Satellite broadening by cumulative period errors in an InGaN/GaN multiple-well stack

PREMISES AND CONVENTIONS

I want the width that thickness errors add to the superlattice satellites near the first-order reflection of the monolayer spacing. The component of the scattering vector along the growth axis is q, with the factor 2π included, and a plane at height z scatters with phase exp(iqz). I take single scattering without absorption, and I average intensities over the distribution of the errors. "Width" means full width at half maximum in q.

A monolayer is one metal–nitrogen double plane. Barrier monolayers have spacing d, and well monolayers have spacing (1 + f)d. Each well has N_w monolayers and therefore thickness t = N_w(1 + f)d. The barriers have N_b monolayers on average, so the mean period is

P = t + N_b d.

The thickness errors sit in the barriers and are whole monolayers: period n has thickness P + k_n d, with k_n an integer. The k_n are independent, with one common distribution that is symmetric about zero. The standard deviation of the period is s = d√⟨k²⟩.

First I reduce the sum over all planes to a sum over periods. Let well n start at x_n, and let a_w and a_b be the scattering amplitudes of one well monolayer and one barrier monolayer. The barrier fills the space from x_n + t to x_(n+1) with whole monolayers, so its geometric sum is

a_b [exp(iq(x_n + t)) − exp(iqx_(n+1))] / [1 − exp(iqd)].

It depends on the two ends of the barrier. I assign the second end to the next well. With x_0 = 0, the amplitude of N periods becomes

A = g Σ exp(iqx_n) + a_b [1 − exp(iqx_N)] / [1 − exp(iqd)], n = 0 … N − 1,

g = [1 − exp(iqt)] · [a_w/(1 − exp(iq(1 + f)d)) − a_b/(1 − exp(iqd))].

The factor g is the same for every period, although the barriers differ. The last term of A stays bounded as N grows, provided that qd is not a multiple of 2π. I consider satellites with g ≠ 0. Their shape in a long stack then follows from

J(q) = ⟨|Σ exp(iqx_n)|²⟩ / N.

Next I fix the counting of the satellites. They lie at qP = 2πM with integer M. The zero-order peak has M = N_w + N_b, which corresponds to the mean monolayer spacing, and I take N_b to be an integer. I write M = N_w + N_b + m. Measured from the barrier lattice point 2π/d, satellite m lies at

κ = q − 2π/d = 2π(m − u)/P, u = N_w f.

One average enters everything below:

χ = ⟨exp(iqkd)⟩ = ⟨cos(κkd)⟩.

The replacement of q by κ holds because k is an integer, so that 2πk drops out of the phase. The sine part vanishes by symmetry. For small κkd,

χ = 1 − κ²s²/2 + terms of fourth order in κ.

FIRST ATTEMPT: WRONG, AND ITS ANSWER IS FALSE

I know the mean period and the size of the errors, so I write the start of well n as its nominal place plus an error:

x_n = nP + e_n, e_n = k_n d. (W)

The e_n are independent and have deviation s. For two different wells the average phase factor is

⟨exp(iq(x_n − x_n′))⟩ = χ² exp(iq(n − n′)P).

For n = n′ it is 1. With θ = qP − 2πM, the double sum gives

J = 1 − χ² + χ² sin²(Nθ/2) / [N sin²(θ/2)].

The first part, 1 − χ², is a smooth background. The second part is the interference function of a perfect stack, multiplied by χ². For large N it falls to half its height at θ = ±2b/N, where b is the root of sin b = b/√2 between 1 and 2, namely b = 1.392. Its width in q is

4b/(NP).

Neither s nor m appears in this width. The wrong conclusion reads: period errors lower the satellites by the factor χ² ≈ 1 − κ²s² and move the lost intensity into a background, but they add no width at any order m. For an endless stack the satellites would stay infinitely sharp.

THE SYMPTOM

I test (W) against the premise that successive periods have independent errors. According to (W), period n has thickness

x_(n+1) − x_n = P + e_(n+1) − e_n.

Its variance is 2s², whereas the premise says s². Two neighbouring periods share one e with opposite signs, so their covariance is −s², whereas independence demands zero. A period that comes out thick tends to be followed by a thin one, as if the growth knew where the next well was due.

The same fault shows in how the variance of the thickness of j successive periods depends on j. Under (W) this variance is 2s² for every j ≥ 1. Independent periods give js². The first expression does not grow with the stack, while the second grows without limit.

This also explains the sharp peaks. Under (W) the average phase factor between two wells has modulus χ² at any distance, so wells at opposite ends of an endless stack still interfere. Independent periods cannot preserve that phase relation, because every period between the two wells adds its own error.

THE FAULTY LINE

The fault is line (W), x_n = nP + e_n with independent e_n. It describes fluctuations about a fixed grid. In a grown stack each layer starts where the previous one ended, so the positions are sums of the errors below them:

x_n = nP + d(k_0 + k_1 + … + k_(n−1)). (R)

The averaging that follows (W) is correct for a fixed grid. It answers a different question.

MENDED DERIVATION

From (R), two wells that are j periods apart are separated by jP plus the sum of j independent errors. The average of a product of independent factors is the product of their averages, so

⟨exp(iq(x_(n+j) − x_n))⟩ = [χ exp(iqP)]^j.

There are N − j such pairs in the stack. Together with the N terms that pair each well with itself, and with their mirror pairs, they give

J = 1 + 2 Σ (1 − j/N) χ^j cos(jθ), j = 1 … N − 1.

The phase relation now decays with distance as χ^j. I take 0 < χ < 1, which small nonzero errors ensure at κ ≠ 0. For N(1 − χ) ≫ 1 the factor 1 − j/N can be replaced by 1 and the sum extended to infinity. The geometric series then gives

J = (1 − χ²) / (1 − 2χ cos θ + χ²).

The denominator equals (1 − χ)² + 4χ sin²(θ/2). At fixed χ the maximum therefore lies at θ = 0, with height (1 + χ)/(1 − χ). Half of that height is reached when the denominator has doubled:

4χ sin²(θ/2) = (1 − χ)², or sin(θ/2) = ±(1 − χ)/(2√χ).

For small errors 1 − χ = κ²s²/2, so the half-height points lie at θ = ±κ²s²/2 to leading order. The full width in θ is κ²s². Since θ changes by P times the change in q,

Δq = κ²s²/P = 4π²(m − u)²s²/P³, u = N_w f.

I held χ and g at their values at the satellite centre. This is consistent to leading order: at fixed m the width shrinks as s², so the relative changes of 1 − χ and of g across the peak tend to zero with s.

If well and barrier monolayers have equal spacing, then f = 0 and u = 0, and the width becomes

Δq = 4π²m²s²/P³,

with m counted from the zero-order peak. If the spacings differ, the zero-order peak is displaced from the barrier lattice point. The count that enters the width then starts at the barrier lattice point, because an extra barrier monolayer adds a phase of exactly 2π there. In both cases the width is quadratic in the distance from the point where the errors are invisible.

A check on the intensity separates the two models further. At fixed χ, the average of J over one full turn of θ is 1 in both. The fixed grid puts the intensity lost by the sharp peak into a constant background. The cumulative errors put it into the wings of a broadened peak.

SIZE OF THE ERROR IN THE InGaN/GaN STACK

I take a model stack of 200 periods, with 10 monolayers per well and a mean of 40 monolayers per barrier. The barrier monolayer spacing is an assumed 0.26 nm, and the excess spacing of the well monolayers is an assumed f = 0.03. Each barrier has one monolayer too many with probability p/2 and one too few with probability p/2, with an assumed p = 0.5. The results below belong to this model.

For this distribution ⟨k²⟩ = p, so

s = d√p = 0.184 nm,
P = 13.1 nm,
u = 0.300,
χ = 1 − p[1 − cos(κd)].

The symptom already has a clear size here. From the start of the first well to the end of the last period, independent errors give a thickness deviation of s√N = 2.60 nm. The fixed grid gives s√2 = 0.260 nm.

The mended formula gives these added widths for an endless stack. The wrong attempt gives zero in every line.

m = −3: Δq = 0.00650 nm⁻¹
m = −2: Δq = 0.00316 nm⁻¹
m = −1: Δq = 0.00101 nm⁻¹
m = +1: Δq = 2.92 × 10⁻⁴ nm⁻¹
m = +2: Δq = 0.00172 nm⁻¹
m = +3: Δq = 0.00435 nm⁻¹

The satellites on the low-q side are broader than their partners on the high-q side, since f > 0 makes u positive. For m = −3 and m = +3 the ratio of the widths is [(3 + u)/(3 − u)]² = 1.49.

For the finite stack I compare the two models at m = −3. There

κ = −1.59 nm⁻¹,
χ = 0.9581,
N(1 − χ) = 8.38.

The phase relation between wells falls by a factor e over −1/ln χ = 23.4 periods, which is less than the length of the stack. To keep the finite length in the comparison, I use the sum for J with the factor 1 − j/N and find its half-height points numerically, with χ held at its central value.

Wrong attempt, width of the sharp part: 4b/(NP) = 0.00213 nm⁻¹
Mended sum, width of the peak: 0.00746 nm⁻¹

The mended peak is 3.50 times as wide as the wrong attempt says. The missing width is 0.00533 nm⁻¹.

The height is wrong as well. At the centre of the satellite the fixed grid gives J = 184, and the mended sum gives J = 41.3. The wrong attempt thus overstates the peak height by a factor of 4.45.

The fixed grid (W) and the cumulative errors (R) give very different profiles J for the satellite m = −3, plotted here from its centre outwards for N = 200 and p = 0.5, with χ held at its central value. Both profiles are symmetric about the centre, so one side suffices. The fixed grid gives a tall, narrow peak with side maxima, whereas the cumulative errors give a low, broad one that lies higher in the wings.

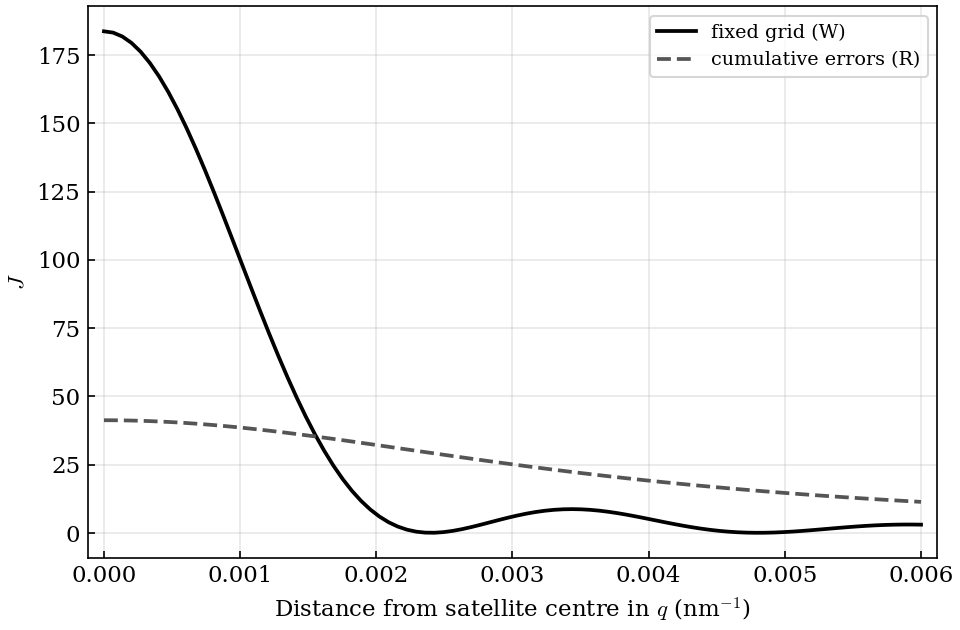

The slip also spoils the reading of a measured profile. Suppose that I met the mended peak width and still believed (W). I would have to explain the whole width by the finite length of the stack, through N = 4b/(P × width). That gives 57 periods for a stack that has 200. With (R), the growth of the width with (m − u)² separates the period errors from the finite length, whose contribution 4b/(NP) in a perfect stack is the same for every m. In the long-stack limit the deviation of the period follows from one satellite with m ≠ u:

s = P √(PΔq) / (2π|m − u|).